Dear colleague,

The mass in the vibrational equation of a molecule depends on the bond length, because the electrons move with the nuclei. I derive this for you in seven problems, the last of which gives the resulting shifts in the vibrational ladder of H$_2^+$.

I use atomic units, so lengths are in bohr, energies in hartree and masses in electron masses. The Hamiltonian is the nonrelativistic, spin-free Coulomb Hamiltonian. The two nuclei have unit charge, mass $M$ and reduced mass $\mu_n=M/2$. They sit at $\pm\mathbf R/2$, with $\mathbf n=\mathbf R/R$, and the electron positions $\mathbf r_a$ are measured from their midpoint. The electronic state is the $\Sigma_g^+$ ground state. I assume that its gap to the other gerade states is large compared with the vibrational and rotational quanta, and I expand in powers of $1/\mu_n$.

## Problem 1. The adiabatic equation

Remove the centre-of-mass motion and find the equation for the nuclear factor $\chi(\mathbf R)$ of a product wave function $\phi\chi$.

**Solution.** At zero total momentum the pair of nuclei, of mass $4\mu_n$, carries the opposite of the total electronic momentum. The Hamiltonian is therefore $H+h/\mu_n$, where $H$ holds the electronic kinetic energy and all Coulomb terms, and

$$h=-\frac12\nabla_R^2-\frac18\Big(\sum_a\nabla_a\Big)^2 .$$

Let $H\phi=\mathcal E(R)\phi$, with $\phi$ real and normalised at each $\mathbf R$. Brackets denote integrals over the electrons, $\partial_i$ means $\partial/\partial R_i$ at fixed $\mathbf r_a$, and repeated indices are summed. The product rule gives

$$h(\phi\chi)=-\tfrac12\phi\,\nabla_R^2\chi-\partial_i\phi\,\partial_i\chi+\chi\,h\phi . \tag{1}$$

Normalisation implies $\langle\phi|\partial_i\phi\rangle=0$, so projection on $\phi$ removes the middle term. With $E$ the total energy,

$$\Big[-\frac{\nabla_R^2}{2\mu_n}+\mathcal E+\frac{a}{\mu_n}\Big]\chi=E\chi,\qquad a(R)=\langle\phi|h\phi\rangle . \tag{2}$$

At this order the potential is corrected and the mass is still $\mu_n$.

## Problem 2. Eliminating the excited states

Find the effective nuclear Hamiltonian through order $\mu_n^{-2}$.

**Solution.** Define the projector $Q=1-|\phi\rangle\langle\phi|$ and the reduced resolvent

$$G=\frac{1}{(\mathcal E-H)'}=\sum_{k\ne0}\frac{|k\rangle\langle k|}{\mathcal E-\mathcal E_k},$$

where the sum runs over the excited electronic states, continuum included. It obeys $G(H-\mathcal E)=-Q$.

Write the full wave function as $\phi\chi+\Psi'$ with $Q\Psi'=\Psi'$. By (1), the $Q$ projection of the Schrödinger equation is

$$Q(\mathcal E-H-K)\Psi'=\frac{s}{\mu_n},\qquad s=Q\,(\chi\,h\phi-\partial_i\phi\,\partial_i\chi),$$

with $K=h/\mu_n+\mathcal E-E$. Iteration gives $\Psi'=(G+GKG+\dots)s/\mu_n$. Inserted into the $\phi$ projection, this adds to the energy functional of (2) the term

$$\frac1{\mu_n^2}\int d^3R\;\langle s|G+GKG+\dots|s\rangle .$$

Its first part has the integrand

$$\langle s|G|s\rangle=w_{ij}\,\partial_i\chi^*\partial_j\chi-b_i\,\partial_i|\chi|^2+\langle h\phi|G|h\phi\rangle|\chi|^2,$$

where $b_i=\langle\partial_i\phi|G|h\phi\rangle$ and

$$w_{ij}=\langle\partial_i\phi|G|\partial_j\phi\rangle . \tag{3}$$

Integration by parts turns the $b_i$ term into $(\partial_ib_i)|\chi|^2$. The last two terms are thus potentials, while the first has the form of a kinetic energy.

The parts containing $K$ need a separate count, since $\mathcal E-E$ carries no explicit factor $1/\mu_n$. Moving $K$ past an electronic function produces terms with such a factor. Equation (2) and its gradient give

$$K\chi=O(1/\mu_n),\qquad K\,\partial_j\chi=-\chi\,\partial_j\mathcal E+O(1/\mu_n).$$

At order $\mu_n^{-2}$ the part $GKG$ therefore contains at most one derivative of $\chi$, and it joins the potential as the $b_i$ term did. Parts with two or more factors $K$ are of higher order. Collecting all these potentials in $u(R)/\mu_n^2$, I obtain

$$H_{\rm eff}=-\partial_i\Big(\frac{\delta_{ij}}{2\mu_n}+\frac{w_{ij}}{\mu_n^2}\Big)\partial_j+\mathcal E+\frac a{\mu_n}+\frac u{\mu_n^2}. \tag{4}$$

## Problem 3. Two masses

Reduce (4) to a radial equation, identify the vibrational and rotational masses, and find the sign of their corrections.

**Solution.** A $\Sigma$ state is symmetric about $\mathbf n$, so the real symmetric tensor (3) has the form

$$w_{ij}=w_\parallel\,n_in_j+w_\perp(\delta_{ij}-n_in_j).$$

Contraction with $n_in_j$ extracts $w_\parallel$. Contraction with $\delta_{ij}-n_in_j$, whose trace is 2, gives $2w_\perp$. The coefficients of the radial and angular kinetic energies are then

$$\boxed{\frac1{2\mu_\parallel(R)}=\frac1{2\mu_n}+\frac1{\mu_n^2}\Big\langle\mathbf n\cdot\nabla_R\phi\Big|\frac1{(\mathcal E-H)'}\Big|\mathbf n\cdot\nabla_R\phi\Big\rangle} \tag{5}$$

$$\boxed{\frac1{2\mu_\perp(R)}=\frac1{2\mu_n}+\frac1{\mu_n^2}\,\frac{\delta_{ij}-n_in_j}{2}\Big\langle\partial_i\phi\Big|\frac1{(\mathcal E-H)'}\Big|\partial_j\phi\Big\rangle} \tag{6}$$

Put $\chi=Y_{Jm}(\mathbf n)f(R)/R$, with rotational quantum number $J$, and let a prime on a function of $R$ denote its derivative. For any function $A(R)$,

$$-\frac1{R^2}\Big[R^2A\Big(\frac fR\Big)'\Big]'=\frac1R\Big[-(Af')'+\frac{A'}R f\Big].$$

With $A=1/(2\mu_\parallel)$ and $\tilde u=u+w_\parallel'/R$, equation (4) becomes

$$\Big[-\frac d{dR}\frac1{2\mu_\parallel}\frac d{dR}+\frac{J(J+1)}{2\mu_\perp R^2}+\mathcal E+\frac a{\mu_n}+\frac{\tilde u}{\mu_n^2}\Big]f=Ef . \tag{7}$$

Thus $\mu_\parallel$ governs vibration and $\mu_\perp$ governs rotation. Inverting (5) and (6) gives, for either mass,

$$\mu=\mu_n+\delta\mu+O(1/\mu_n),\qquad \delta\mu=-2w . \tag{8}$$

For the ground state every denominator in $G$ is negative, so $w\le0$ and $\delta\mu\ge0$. The increment $\delta\mu$ is built from $H$ and $\phi$, and is therefore independent of the nuclear mass.

## Problem 4. Separated atoms

Find the limits of both masses as $R\to\infty$ for H$_2$ and H$_2^+$.

**Solution.** For a function $F$ of the position of one electron, the product rule and $H\phi=\mathcal E\phi$ give

$$(H-\mathcal E)F\phi=-\tfrac12(\nabla^2F)\phi-\nabla F\cdot\nabla\phi . \tag{9}$$

Apply this to a hydrogen atom with ground orbital $\varphi(\boldsymbol\rho)$, where $\boldsymbol\rho$ is measured from its nucleus. The choice $F=\rho_j$ gives $(H-\mathcal E)\rho_j\varphi=-\partial\varphi/\partial\rho_j$. Since $\rho_j\varphi$ is orthogonal to $\varphi$, it follows that $G\,\partial\varphi/\partial\rho_j=\rho_j\varphi$. Integration by parts then yields

$$\Big\langle\frac{\partial\varphi}{\partial\rho_i}\Big|G\Big|\frac{\partial\varphi}{\partial\rho_j}\Big\rangle=\frac12\int\rho_j\frac{\partial\varphi^2}{\partial\rho_i}\,d^3\rho=-\frac12\delta_{ij}.$$

In the molecule $\boldsymbol\rho=\mathbf r\mp\mathbf R/2$, so $\partial_i$ acts on an atomic orbital as $\mp\frac12\partial/\partial\rho_i$. Each electron therefore contributes $-\delta_{ij}/8$ to $w_{ij}$. Cross terms between the two electrons of H$_2$ vanish, because the two derivatives excite different atoms. Symmetrising $\phi$ adds terms that vanish with the overlap of the atoms. The ungerade state that becomes degenerate with $\phi$ does not contribute, because $\partial_i\phi$ is gerade.

For H$_2$ we get $w_\parallel,w_\perp\to-1/4$, so both corrections in (5) and (6) tend to $-1/(4\mu_n^2)$. Two atoms of mass $M+1$ have the reduced mass $\mu_A=(M+1)/2$, and

$$\frac1{2\mu_A}=\frac1{2\mu_n+1}=\frac1{2\mu_n}-\frac1{4\mu_n^2}+O(\mu_n^{-3}).$$

Both masses thus tend to the reduced mass of the atoms, to the order kept.

For H$_2^+$ the single electron gives $w_\parallel,w_\perp\to-1/8$, or $\delta\mu\to1/4$. This matches the reduced mass of an atom and a proton:

$$\frac12\Big(\frac1M+\frac1{M+1}\Big)=\frac1{2\mu_n}-\frac1{8\mu_n^2}+O(\mu_n^{-3}).$$

## Problem 5. Removing the derivative

For H$_2^+$, express $w_\parallel$ through quantities at a single value of $R$.

**Solution.** Let $V=-1/r_A-1/r_B$, where $r_A$ and $r_B$ are the distances of the electron from the nuclei. Give both nuclei a charge $Z$ for the moment. Rescaling lengths in the electronic equation shows that

$$\phi(\mathbf r;R,Z)=Z^{3/2}\phi(Z\mathbf r;ZR,1).$$

Differentiate at $Z=1$. By first-order perturbation theory the left side gives $\psi=GV\phi$, so

$$R\,\frac{\partial\phi}{\partial R}=\psi-D\phi,\qquad D=\tfrac32+\mathbf r\cdot\nabla .$$

Both $\psi$ and $D\phi$ are orthogonal to $\phi$. Equation (9) with $F=r^2$ reads $(H-\mathcal E)r^2\phi=-2D\phi$, and hence $GD\phi=\frac12Qr^2\phi$. Integration by parts gives

$$\langle D\phi|r^2\phi\rangle=\big(\tfrac32-\tfrac52\big)\langle r^2\rangle=-\langle r^2\rangle,$$

where $\langle r^2\rangle=\langle\phi|r^2|\phi\rangle$. Expanding $\langle\psi-D\phi|G|\psi-D\phi\rangle$ with these relations, we find

$$w_\parallel=\frac1{R^2}\Big[\langle\psi|G|\psi\rangle-\langle\psi|r^2|\phi\rangle-\tfrac12\langle r^2\rangle\Big]. \tag{10}$$

You can check (10) on a single atom centred at $\mathbf R/2$, which obeys the same scaling law. There $\psi=(\frac32-\rho)\varphi$, and the three terms in the bracket, with their signs, are $-\frac32$, $+3$ and $-\frac32-R^2/8$. They give $w_\parallel=-1/8$, as in Problem 4.

## Problem 6. The vibrational mass of H$_2^+$

Evaluate $\mathcal E$ and $\delta\mu_\parallel$ across the potential well.

**Solution.** Use the spheroidal coordinates $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, with $\xi\ge1$ and $|\eta|\le1$. The volume element is proportional to $(\xi^2-\eta^2)\,d\xi\,d\eta$, and

$$V=-\frac{4\xi}{R(\xi^2-\eta^2)},\qquad r^2=\frac{R^2}4(\xi^2+\eta^2-1).$$

For an axially symmetric function with $\int(\xi^2-\eta^2)\phi^2\,d\xi\,d\eta=1$, the electronic kinetic energy is

$$\frac2{R^2}\int\big[(\xi^2-1)(\partial_\xi\phi)^2+(1-\eta^2)(\partial_\eta\phi)^2\big]\,d\xi\,d\eta .$$

All the functions in (10) have $\Sigma_g^+$ symmetry. I expand them in the products of Laguerre and Legendre polynomials

$$e^{-x/2}L_k(x)P_l(\eta),\qquad x=3(\xi-1),$$

with $k=0,\dots,7$ and $l=0,2,4,6$. The lowest root of the matrix eigenvalue problem gives $\phi$ and, after adding the nuclear repulsion $1/R$, the energy $\mathcal E$. Applying $G$ within this basis gives $\psi$ and $G\psi$. Equations (10) and (8) then yield the following values.

| $R$ (bohr) | $\mathcal E$ (hartree) | $\delta\mu_\parallel$ (electron masses) |
|---|---|---|
| 1.200 | -0.5290 | 0.156 |
| 1.556 | -0.5875 | 0.163 |
| 2.000 | -0.6026 | 0.173 |
| 2.571 | -0.5917 | 0.193 |
| 3.333 | -0.5663 | 0.230 |
| 4.400 | -0.5362 | 0.290 |
| 6.000 | -0.5120 | 0.330 |

At $R=2$, the entry of lowest energy, the increment is 69 percent of its separated-atom value $1/4$.

Evaluating (10) and (8) across the well gives the increment $\delta\mu_\parallel(R)$ plotted here, with the tabulated values joined by the interpolating polynomial that I use in Problem 7. Around the bottom of the well it lies below $1/4$ and grows as the bond stretches. It crosses $1/4$ between $R=$ 3.3 and 4.4 bohr and is still above that value at 6 bohr, so its approach to the separated-atom limit is not monotonic.

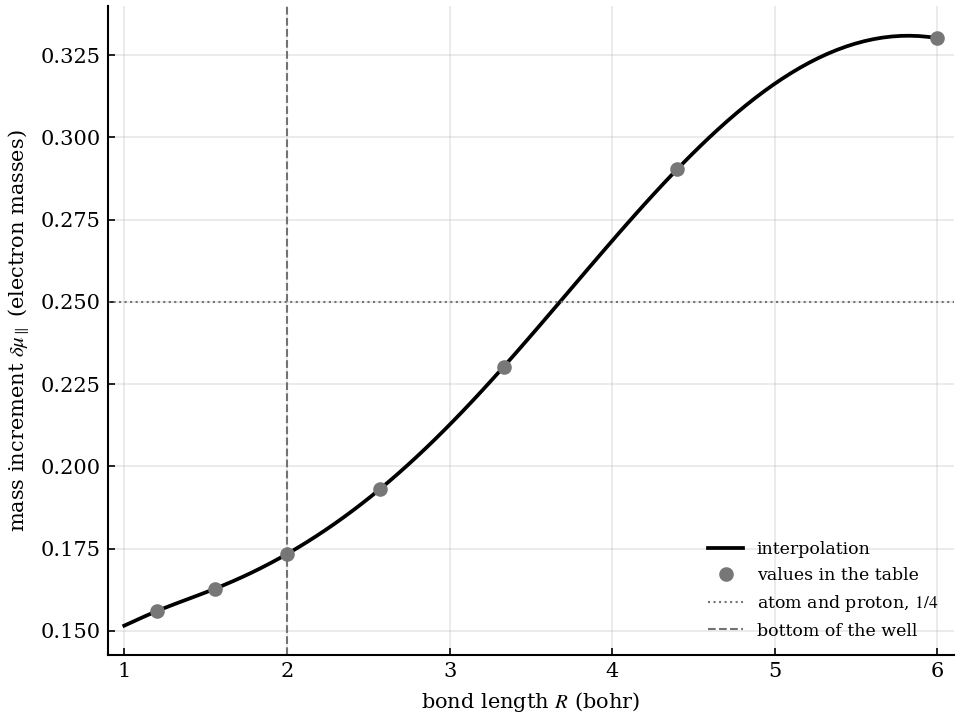

## Problem 7. The vibrational ladder of H$_2^+$

Find the shifts that the $R$-dependent mass produces in the levels $v=0,\dots,7$ at $J=0$. Compare them with the shifts obtained from the constant reduced mass of an atom and a proton.

**Solution.** At $J=0$ the mass $\mu_\perp$ drops out of (7). Take as the unperturbed problem the Born–Oppenheimer equation

$$-\frac{f_v''}{2\mu_n}+\mathcal Ef_v=E_vf_v,\qquad\int f_v^2\,dR=1 .$$

First-order perturbation theory in the mass term, followed by an integration by parts, gives

$$\Delta_v=\frac1{\mu_n^2}\int w_\parallel\,(f_v')^2\,dR=-\frac{\overline{\delta\mu}_v}{\mu_n}\,T_v, \tag{11}$$

where the mean kinetic energy and the averaged increment are

$$T_v=\frac1{2\mu_n}\int(f_v')^2\,dR,\qquad\overline{\delta\mu}_v=\frac{\int\delta\mu_\parallel\,(f_v')^2\,dR}{\int(f_v')^2\,dR}.$$

To place this shift among the other terms of (7), hold $v$ fixed and let $\mu_n$ grow. The motion becomes harmonic with frequency $\omega\propto\mu_n^{-1/2}$, so $T_v\to\frac12\omega(v+\frac12)$ and $\Delta_v\propto\mu_n^{-3/2}$. The mean and mean square displacements from the minimum scale as $\mu_n^{-1/2}$. The potentials $a/\mu_n$ and $\tilde u/\mu_n^2$ therefore change the spacings at orders $\mu_n^{-3/2}$ and $\mu_n^{-5/2}$, respectively. Hence (11) is the leading correction to the spacings of the adiabatic equation (2). When you form full transition energies, add the contribution of $a/\mu_n$ to $E_v+\Delta_v$.

For protons $\mu_n=$ 918.08. I compute $\mathcal E-1/R$ at the distances $R=2(8+q)/(24-q)$ with $q=0,\dots,16$, and $w_\parallel$ at those with even $q$. Through each set I pass the polynomial of lowest degree in $(R-2)/(R+2)$. I then expand $f_v$ in sinc functions centred on 36 points, starting at 0.75 bohr and spaced by 0.15 bohr. The last column of the table is (11) with the constant increment $1/4$.

| $v$ | $E_v-E_0$ (cm$^{-1}$) | $T_v$ (cm$^{-1}$) | $\overline{\delta\mu}_v$ | $\Delta_v$ (cm$^{-1}$) | $-T_v/(4\mu_n)$ (cm$^{-1}$) |
|---|---|---|---|---|---|
| 0 | 0 | 568.7 | 0.176 | -0.109 | -0.155 |
| 1 | 2192.0 | 1599.7 | 0.177 | -0.309 | -0.436 |
| 2 | 4256.7 | 2506.8 | 0.180 | -0.492 | -0.683 |
| 3 | 6198.3 | 3295.7 | 0.183 | -0.657 | -0.897 |
| 4 | 8020.3 | 3970.6 | 0.186 | -0.806 | -1.081 |
| 5 | 9725.8 | 4534.7 | 0.190 | -0.938 | -1.235 |
| 6 | 11316.9 | 4989.8 | 0.194 | -1.052 | -1.359 |
| 7 | 12795.3 | 5336.6 | 0.198 | -1.149 | -1.453 |

Every level in the table is lowered, each by more than the one beneath it, so all seven spacings shrink. The fundamental interval $v=0\to1$ decreases by 0.200 cm$^{-1}$. With the reduced mass of an atom and a proton you would obtain a decrease of 0.281 cm$^{-1}$, too large by a factor of 1.40.

A constant mass would give the same $\overline{\delta\mu}_v$ for every level. The computed value rises from 0.176 at $v=0$ to 0.198 at $v=7$, so no single constant in place of $\mu_\parallel(R)$ reproduces the mass shifts of this ladder.